An electron crosses a potential step of height $dE = 0.17$ eV between two materials with effective masses of 0.209 and 0.199 free-electron masses. Matching plane waves gives the transmission $T = 4xy/(x+y)^2$, where $x$ and $y$ are the wave number over mass, $k/m$, on the two sides. The figure subtracts from this the transmission of three model junctions, each made of two tight-binding chains with a site spacing of 3 Å. The bulk chains (hoppings $t_1$, $t_2$) are always the same; only the bond across the interface, $t_c$, and the extra energy $U$ on the last left site change.

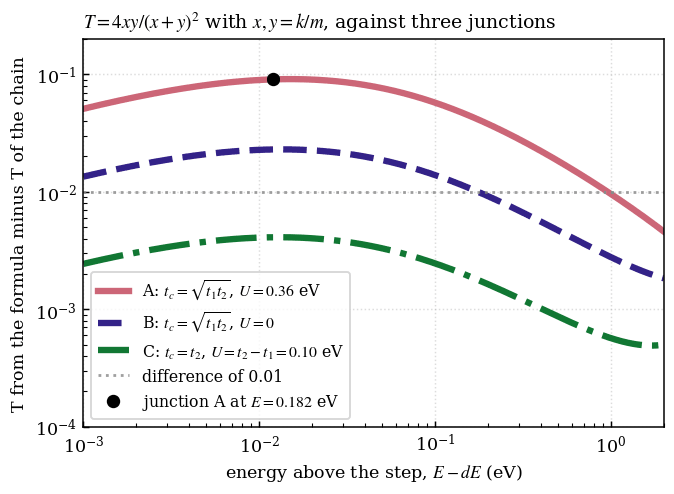

**1. Get the sign.** A logarithmic axis holds only positive numbers, so an unbroken curve of "formula minus chain" means that the formula transmits too much at every energy drawn.

**2. Choose a tolerance and find the crossings.** Take the dotted line, an error of 0.01 in $T$. Within the plotted window, the formula meets it:

- for junction C, at all energies;
- for junction B, from about 0.18 eV above the step upwards;
- for junction A, only from just below 1 eV upwards.

Since the bulk is shared, these different ranges come from the interface alone. C does best because its bond and site energy are the discrete version of the $k/m$ matching rule.

**3. Turn the height into a relative error.** At the black dot, junction A transmits 0.57. Divide the dot's height by that: the formula is about 16% too high. Now follow the solid curve to the left edge. It falls to about 0.05, but the formula itself gives only 0.27 there, so the chain transmits 0.22 and the excess is about 23%. The relative error goes up because the chain's $T$ has dropped by a factor of 2.6, the curve by only 1.8. Still closer to the step, both shrink as the square root of the energy above it, and their ratio levels off near 27%. The hump marks the largest absolute error, not the energy where the formula is least reliable in proportion.

**4. Ask which quantity you need.** Go back to where the solid curve meets the dotted line. For transmission, the formula has just become acceptable. For reflection, $R = 1 - T$, the same vertical distance reads differently. Near 1 eV the formula predicts

$$R = \left(\frac{x-y}{x+y}\right)^2 \approx 0.0007,$$

and the chain reflects 0.01 more than that. The formula therefore misses more than 90% of the reflected current at the very point where it passes the test for $T$.

So the range belongs to the quantity as well as to the junction. For $T$ to within 0.01, use the crossings above. For a weak reflection, draw a new horizontal line, well below the $R$ you want to predict, and read the crossings again.

Time and hardware: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
